# Why small voids move faster in hot copper

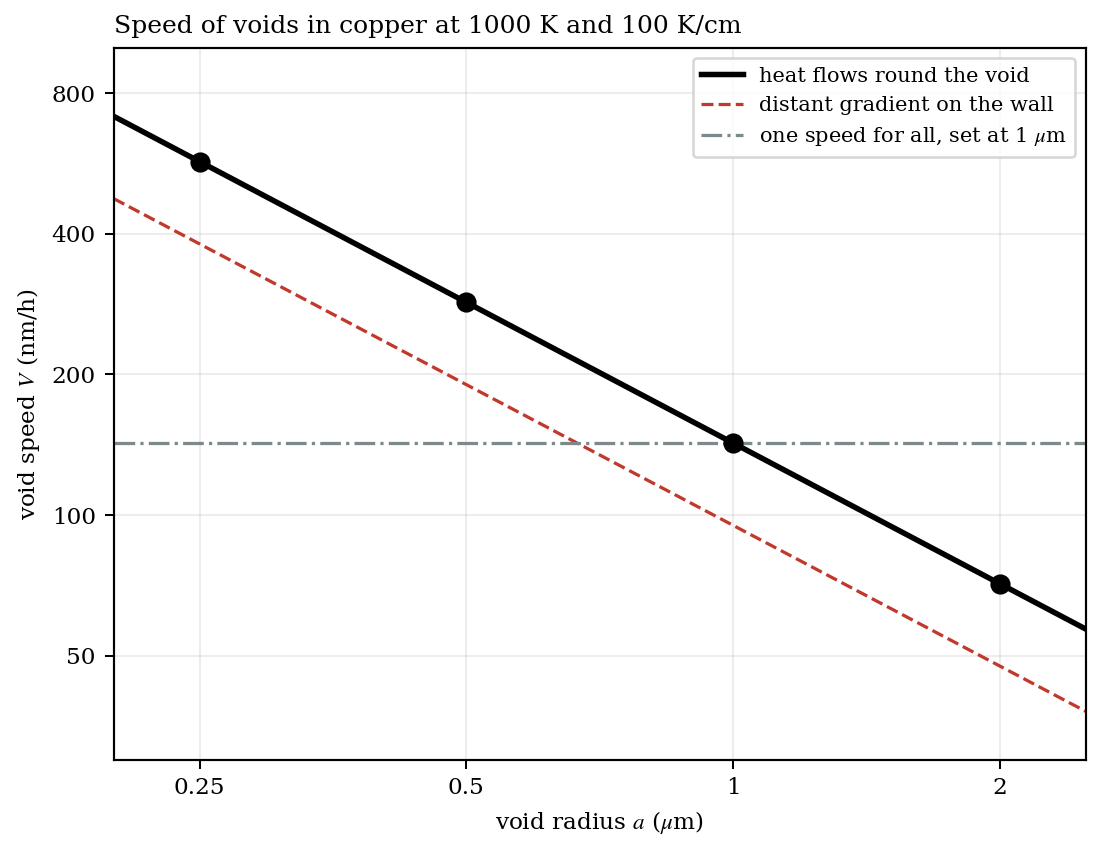

A void is a tiny empty bubble inside a solid. If one side of the copper is hotter than the other, the void can travel. The lines are calculated for round voids at 1000 K, in a temperature gradient of 100 K per centimetre. Three steps explain them.

## Step 1: A void moves when atoms move

Nothing pushes the void itself. Copper atoms creep along its wall, here from the hot side to the cold side. The hot side is eaten away and the cold side is filled in, so the empty space shifts towards the heat.

Every atom taken from the hot half must cross the void's equator, the circle midway between its hottest and coldest points. That circle is where we count.

## Step 2: Compare the supply with the job

Let $a$ be the void's radius and $V$ its speed. Let $j$ be the volume of copper that crosses each unit length of the equator per unit time.

**The supply.** The equator has length $2\pi a$, so the volume carried across it per unit time is $2\pi a\,j$.

**The job.** Seen from the front, the void is a disc of area $\pi a^2$. To advance at speed $V$, it must clear a volume $\pi a^2V$ per unit time.

The two must be equal:

$$\pi a^2V=2\pi a\,j,\qquad\text{so}\qquad V=\frac{2j}{a}.$$

What happens to $j$ when the void grows? It is set by how steeply the temperature changes along the wall. Heat flows round a large void in the same pattern as round a small one, only enlarged, and the steepness at the equator stays the same. So $j$ does not depend on $a$. Doubling the radius doubles the supply but quadruples the job, and the speed halves.

Now look at the black dots. On both axes, each labelled grid line stands for twice the value of the one before. From one dot to the next, the black line goes one box to the right and one box down: double the radius, half the speed.

You can also test the law by multiplying. Read the speed at any dot and multiply it by the radius there. Each dot gives the same product, $2j$, within your reading error. At 1 μm the speed is about 140 nm/h, or 0.14 μm/h, so $j$ is about 0.07 μm² per hour. Each micrometre of equator passes about 0.07 μm³ of copper in an hour.

The grey line shows what would happen if size made no difference. It is fixed to the black line at 1 μm, and it gives smaller voids too little speed and larger ones too much.

## Step 3: The void steepens its own gradient

The red dashed line runs parallel to the black one, so it obeys the same $1/a$ law. Its $j$ is smaller, because it uses the temperature gradient found far away from the void.

Heat cannot cross the empty space. It has to squeeze past the sides, and there the temperature changes more steeply than it does far away. The figure lets you measure by how much.

Start at the black dot at 1 μm and follow the grey line left until it meets the red one. The speed is the same at both places, so $j/a$ must be the same too. The radius at the crossing, in micrometres, is therefore the red $j$ divided by the black $j$. When you read it, remember that halfway between 0.5 and 1 on this axis is 0.71, not 0.75.

Divide 1 by your reading. The result is the factor by which the void steepens the gradient at its equator. For a sphere that passes no heat, the exact answer is $3/2$, whatever its size. That is why the gap between the two lines never changes.

## How firm are the numbers?

The heights of the lines rest on a rough value for how fast atoms move on copper, and on an assumed strength and direction for their response to the gradient. A different strength would slide all three lines up or down together, leaving the slopes and the gap alone. The wall must also release and accept atoms freely, which flat crystal facets may prevent. And the smallest voids can shrink away within hours, so the figure gives speeds at each radius, not long journeys.

## Use the law on a new case

**A larger void in a weaker gradient.** Take a radius of 4 μm and a gradient of 50 K/cm, still at 1000 K. Start from the dot at 2 μm. Halve its speed for the doubled radius, then halve it again, because $j$ is proportional to the gradient. How long does this void need to travel a distance equal to its own radius? You should get a little over nine days.

**A different route for the atoms.** Suppose the atoms evaporate from the hot wall and fly straight across to the cold one. They now leave from an area, which grows as $a^2$. The temperature difference that drives them grows as $a$. The supply therefore grows as $a^3$, while the job still grows as $a^2$, so $V$ is proportional to $a$. On these axes that line would climb one box for every box to the right. At 1 μm this route adds only about five millionths of the speed drawn here. But one speed rises as $a$ while the other falls as $1/a$, so their ratio grows as $a^2$. For round voids the two would draw level only at a radius near 450 μm, far beyond the right-hand edge of the figure.